# BPP rates of a like spin pair from three levels and six orientations

## Statement and conventions

Two $^{19}$F nuclei of a CF$_2$ group in a perfluoroalkane liquid are modelled as two spins-1/2 at a fixed distance $r$. They have the same Larmor frequency $\omega_0=\gamma B_0$, and no other magnetic moment acts on them. Their dipolar coupling, in angular frequency, is

$$b=\frac{\mu_0\gamma^2\hbar}{4\pi r^3}.$$

The motion of the pair axis has a correlation time $\tau$, and the spectral density is written without a numerical prefactor:

$$j(\omega)=\frac{\tau}{1+\omega^2\tau^2}.$$

The Bloembergen–Purcell–Pound (BPP) rates for isotropic tumbling are then

$$\frac1{T_1}=\frac{3}{10}b^2\left[j(\omega_0)+4j(2\omega_0)\right],$$

$$\frac1{T_2}=\frac{3}{20}b^2\left[3j(0)+5j(\omega_0)+2j(2\omega_0)\right].$$

This page derives both from a finite model: three spin levels, and a pair axis that jumps among six orientations. The model gives the same second-order rates as tumbling over the full sphere.

## Three spin levels

All Hamiltonians below are divided by $\hbar$. For a unit vector $\mathbf n$ along the pair axis, the dipolar Hamiltonian is

$$H_D=b\left[\mathbf I_1\cdot\mathbf I_2-3(\mathbf I_1\cdot\mathbf n)(\mathbf I_2\cdot\mathbf n)\right].$$

Let $\mathbf S=\mathbf I_1+\mathbf I_2$. For spins-1/2, $(\mathbf I_i\cdot\mathbf n)^2=1/4$ and $\mathbf I_i^2=3/4$, so

$$(\mathbf S\cdot\mathbf n)^2=\tfrac12+2(\mathbf I_1\cdot\mathbf n)(\mathbf I_2\cdot\mathbf n),\qquad \mathbf S^2=\tfrac32+2\,\mathbf I_1\cdot\mathbf I_2.$$

Substitution gives

$$H_D=\frac b2\left[\mathbf S^2-3(\mathbf S\cdot\mathbf n)^2\right].$$

The singlet has $\mathbf S=0$, so $H_D$ vanishes on it. The triplet has $\mathbf S^2=2$, and there

$$H_D=-\frac{3b}{2}\left[(\mathbf S\cdot\mathbf n)^2-\frac23\right].$$

The magnetisation is proportional to $\langle\mathbf S\rangle$, which receives no contribution from the singlet. The triplet states $|+\rangle,|0\rangle,|-\rangle$ therefore suffice. A scalar coupling $2\pi J\,\mathbf I_1\cdot\mathbf I_2$ is a constant on the triplet and leaves the rates unchanged.

Take $\gamma>0$ and point the $z$ axis against the field, so that the Zeeman term is $+\omega_0S_z$. With polar angles $\theta,\varphi$ of $\mathbf n$, squaring the matrix of $\mathbf S\cdot\mathbf n$ gives

$$H_D=\sum_{q=-2}^{2}F_qA_q,\qquad A_{-q}=A_q^\dagger,\quad F_{-q}=F_q^*,$$

with the operators

$$A_0=|+\rangle\langle+|-2|0\rangle\langle0|+|-\rangle\langle-|,$$

$$A_1=|+\rangle\langle0|-|0\rangle\langle-|,\qquad A_2=|+\rangle\langle-|,$$

and the orientation functions

$$F_0=-\frac b4(3\cos^2\theta-1),\quad F_1=-\frac{3b}{2\sqrt2}\sin\theta\cos\theta\,e^{-i\varphi},\quad F_2=-\frac{3b}{4}\sin^2\theta\,e^{-2i\varphi}.$$

The index $q$ counts the change of $S_z$: $[S_z,A_q]=qA_q$.

## Six orientations

Let one orientation lie along $z$. Let the other five have $\cos\theta=1/\sqrt5$ and azimuths $\varphi_m=2\pi m/5$, with $m=0,\dots,4$. All six have probability 1/6. The averages over this set, marked by angle brackets, are short sums:

$$\langle\sin^2\theta\cos^2\theta\rangle=\frac16\cdot5\cdot\frac45\cdot\frac15=\frac2{15},$$

$$\langle\sin^4\theta\rangle=\frac16\cdot5\cdot\frac{16}{25}=\frac8{15},$$

$$\langle(3\cos^2\theta-1)^2\rangle=\frac16\left(4+5\cdot\frac4{25}\right)=\frac45.$$

They give the three strengths that enter the rates:

$$\langle|F_0|^2\rangle=\frac{b^2}{20},\qquad\langle|F_{\pm1}|^2\rangle=\frac{3b^2}{20},\qquad\langle|F_{\pm2}|^2\rangle=\frac{3b^2}{10}.$$

The mean of $F_0$ is zero, because $2+5(3/5-1)=0$. The means of the other $F_q$ vanish by the sum over the five azimuths. The same sum removes $\langle F_qF_{q'}\rangle$ unless $q+q'$ is a multiple of 5. Since $|q+q'|\le4$, the surviving products have $q'=-q$.

**Jumps.** The axis goes from its present orientation to each of the other five at the same rate $k$. Let $f$ be a function of orientation with zero mean, and let $\bar f_m(t)$ be its expected value at time $t$ after a start in orientation $m$. At $t=0$,

$$\frac{d\bar f_m}{dt}=k\sum_{l}(f_l-f_m)=-6kf_m,$$

because $\sum_lf_l=0$. The same factor applies at each later time, hence $\bar f_m(t)=f_me^{-6kt}$. Every $F_q$ therefore has an exponential correlation function with

$$\tau=\frac1{6k}.$$

**Why six.** To match the sphere, the constant function and the five independent rank-2 functions must be mutually orthogonal under the average. On $N$ orientations, functions are vectors with $N$ components, which admit at most $N$ nonzero orthogonal vectors. So $N\ge6$, and the set above attains this bound.

## Second-order equation of motion

Assume $b\tau\ll1$ and times much longer than $\tau$. Assume also $\hbar\omega_0\ll k_BT$, so that the deviation $\delta\rho$ from equilibrium obeys the equation for classical noise. In the interaction picture $A_q$ acquires the phase $e^{iq\omega_0t}$, and Redfield's equation reads

$$\frac{d\,\delta\rho}{dt}=-\sum_q\langle|F_q|^2\rangle\,\lambda_q\,[A_q,[A_q^\dagger,\delta\rho]],$$

$$\lambda_q=\int_0^\infty e^{-s/\tau}e^{iq\omega_0s}\,ds=\frac{\tau}{1-iq\omega_0\tau},\qquad \mathrm{Re}\,\lambda_q=j(q\omega_0).$$

Now insert $\delta\rho\propto S_z$ for longitudinal relaxation and $\delta\rho\propto S_+$ for transverse relaxation. Multiplying the matrices shows that each double commutator returns the operator it started from, times a number:

| $q$ | Factor for $S_z$ | Factor for $S_+$ |
|---|---|---|
| $0$ | 0 | 9 |
| $+1$ | 1 | 3 |
| $-1$ | 1 | 2 |
| $+2$ | 2 | 1 |
| $-2$ | 2 | 0 |

One entry in full: for $q=+1$ and $S_+=\sqrt2(|+\rangle\langle0|+|0\rangle\langle-|)$, the inner commutator is $[A_1^\dagger,S_+]=-\sqrt2A_0$. The outer one is $-\sqrt2[A_1,A_0]=3S_+$.

Because $S_z$ and $S_+$ reproduce themselves, both decays are single exponentials within this equation.

## The two rates

**Longitudinal.** The imaginary parts of $\lambda_q$ and $\lambda_{-q}$ cancel, and

$$\frac1{T_1}=\frac{3b^2}{20}\cdot2j(\omega_0)+\frac{3b^2}{10}\cdot4j(2\omega_0)=\frac3{10}b^2\left[j(\omega_0)+4j(2\omega_0)\right].$$

The level populations give the same answer. The transition rate between neighbouring levels is $W_1=2\langle|F_1|^2\rangle j(\omega_0)$, and that between the outer levels is $W_2=2\langle|F_2|^2\rangle j(2\omega_0)$. With $p_m$ now denoting deviations from equilibrium,

$$\frac{d}{dt}(p_+-p_-)=-(W_1+2W_2)(p_+-p_-).$$

A jump between the outer levels changes $S_z$ by two units, which is the origin of the factor 2 before $W_2$. Inserting the strengths reproduces $1/T_1$.

**Transverse.** The real part of the decay constant is

$$\frac1{T_2}=\frac{b^2}{20}\cdot9j(0)+\frac{3b^2}{20}\cdot5j(\omega_0)+\frac{3b^2}{10}j(2\omega_0),$$

which is the stated BPP rate. The imaginary part shifts the precession frequency and leaves the decay of the amplitude unchanged.

## Comparison with tumbling over the sphere

For a uniformly distributed axis, $u=\cos\theta$ is uniform between $-1$ and 1. The three averages become elementary integrals:

| Average | Sphere | Six orientations |
|---|---|---|
| $\langle\sin^2\theta\cos^2\theta\rangle$ | $\frac12\int_{-1}^1(1-u^2)u^2\,du=2/15$ | 2/15 |
| $\langle\sin^4\theta\rangle$ | $\frac12\int_{-1}^1(1-u^2)^2\,du=8/15$ | 8/15 |
| $\langle(3\cos^2\theta-1)^2\rangle$ | $\frac12\int_{-1}^1(3u^2-1)^2\,du=4/5$ | 4/5 |

On the sphere the integral over $\varphi$ removes the products with $q+q'\ne0$. Thus all averages of products of two rank-2 functions agree. The rank-2 functions of a rotated frame are linear combinations of the original ones, so the agreement holds for every field direction, not just for a field along one of the six axes.

The time dependence agrees as well. Isotropic rotational diffusion with coefficient $D$ multiplies each rank-2 function by $e^{-6Dt}$, since the angular Laplacian has the eigenvalue $-6$ on it. Its correlation time is $1/(6D)$, so the jump rate $k$ takes the place of $D$.

The general statement follows: any stationary isotropic motion whose rank-2 correlation function is $e^{-t/\tau}$ has these $T_1$ and $T_2$ under the premises above. The second-order equation contains no other property of the motion.

## Ratio, limits and the minimum of $T_1$

Set $x=\omega_0\tau$. Over a common denominator the ratio of the two times is

$$\frac{T_1}{T_2}=\frac{10+37x^2+12x^4}{10+16x^2}=1+\frac{x^2(21+12x^2)}{10+16x^2}.$$

Hence $T_2<T_1$ for every $x>0$. Two limits follow.

- **Extreme narrowing, $x\to0$:** both rates tend to $\frac32b^2\tau$, and the ratio starts as $1+\frac{21}{10}x^2$.
- **Slow motion, $x\to\infty$** with $b\tau\ll1$ retained: the ratio grows as $\frac34x^2$.

To find the minimum of $T_1$, hold $\omega_0$ and $b$ fixed and vary $\tau$:

$$\frac1{T_1}=\frac{3b^2}{10\,\omega_0}\left[\frac{x}{1+x^2}+\frac{4x}{1+4x^2}\right].$$

Setting the derivative of the bracket to zero, with $v=x^2$, gives

$$32v^3+20v^2+v-5=0.$$

The left side rises with $v$ from $-5$ at $v=0$, so there is one positive root. The bracket increases before it and decreases after it, which makes it the single minimum of $T_1$. The substitution $v=(w-5)/24$ turns the cubic into $w^3=3\cdot19\,w+2\cdot10^3$, and Cardano's formula yields

$$x_{\min}^2=\frac{1}{24}\left[\sqrt[3]{10^3+\sqrt{10^6-19^3}}+\sqrt[3]{10^3-\sqrt{10^6-19^3}}-5\right].$$

Numerically, $\omega_0\tau=$ 0.6158 at the minimum, and $T_1/T_2=$ 1.603 there. Neither number depends on $b$ or on the field. The term $3j(0)$, which is absent from $1/T_1$, supplies 40.4 per cent of $1/T_2$ at this point.

## Numbers for the model pair

The field is 9.4 T. The assumed parameters are a gyromagnetic ratio of 2.5 × 10⁸ s$^{-1}$ T$^{-1}$ and a distance between the nuclei of 0.22 nm. They give $\omega_0=$ 2.35 × 10⁹ s$^{-1}$ and $b=$ 6.19 × 10⁴ s$^{-1}$.

The first and last rows of the table use assumed correlation times. The middle row has the $\tau$ of the $T_1$ minimum.

| $\tau$ (ns) | $\omega_0\tau$ | $T_1$ (s) | $T_2$ (s) | $T_1/T_2$ |
|---|---|---|---|---|
| 0.01 | 0.0235 | 17.4 | 17.4 | 1.0012 |
| 0.262 | 0.616 | 1.43 | 0.895 | 1.60 |
| 10 | 23.5 | 24.0 | 0.0578 | 416 |

The largest value of $b\tau$ in the table is 6.19 × 10⁻⁴, which satisfies the premise $b\tau\ll1$. In the jump model the middle row corresponds to $k=1/(6\tau)=$ 6.36 × 10⁸ s$^{-1}$ for each of the five possible jumps.

For the first row, the extreme-narrowing expression $1/(\frac32b^2\tau)$ gives 17.4 s for both times.

The plot below shows $T_1$ and $T_2$ of the model pair against $\tau$, with the field held at 9.4 T and the coupling at $b=$ 6.19 × 10⁴ s$^{-1}$. The two curves nearly coincide at short $\tau$ and separate as the motion slows. $T_1$ passes through its minimum at $\tau=$ 0.262 ns and rises again, while $T_2$ keeps falling.

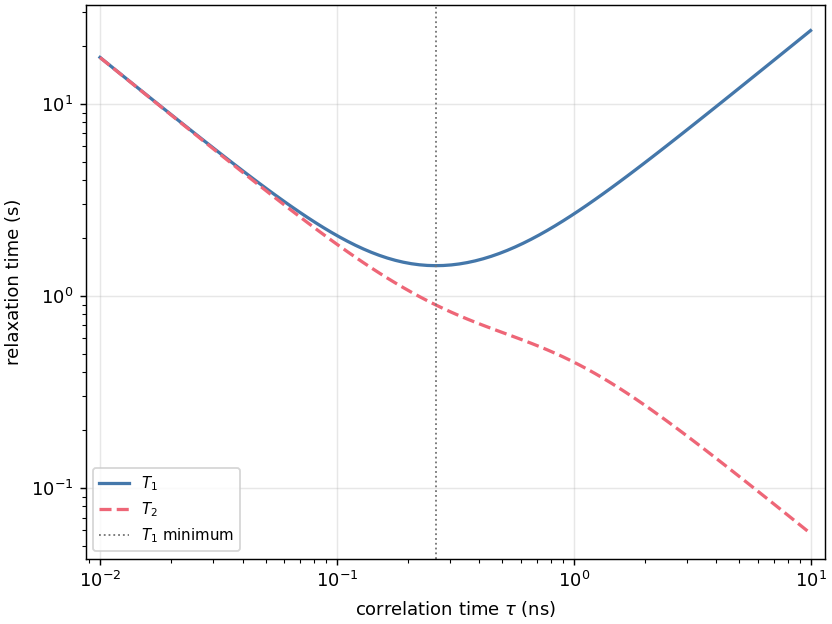

## Reading $\tau$ and $r$ from two relaxation times

The ratio $\eta=T_1/T_2$ increases with $v=x^2$, since its derivative with respect to $v$ has the numerator $210+240v+192v^2$ over the positive denominator $(10+16v)^2$. A given $\eta>1$ thus fixes one positive $v$. Clearing the denominator gives

$$12v^2+(37-16\eta)v-10(\eta-1)=0,$$

$$v=\frac{16\eta-37+\sqrt{(16\eta-37)^2+48\cdot10\,(\eta-1)}}{24}.$$

The steps for a pair of made-up readings, $T_1=$ 2.0 s and $T_2=$ 0.8 s at the same field, are:

1. The ratio is $\eta=$ 2.50, which gives $v=$ 1.25 and $\omega_0\tau=$ 1.12.
2. Division by $\omega_0$ gives $\tau=$ 0.476 ns.
3. The expression for $1/T_1$ then gives $b=$ 5.62 × 10⁴ s$^{-1}$.
4. Since $b\propto r^{-3}$, the distance is $r=$ 0.227 nm.

The ratio determines $\tau$ without knowledge of the distance, because $b$ cancels. The absolute value of $T_1$ then determines the distance. Both results belong to the model with the assumed gyromagnetic ratio.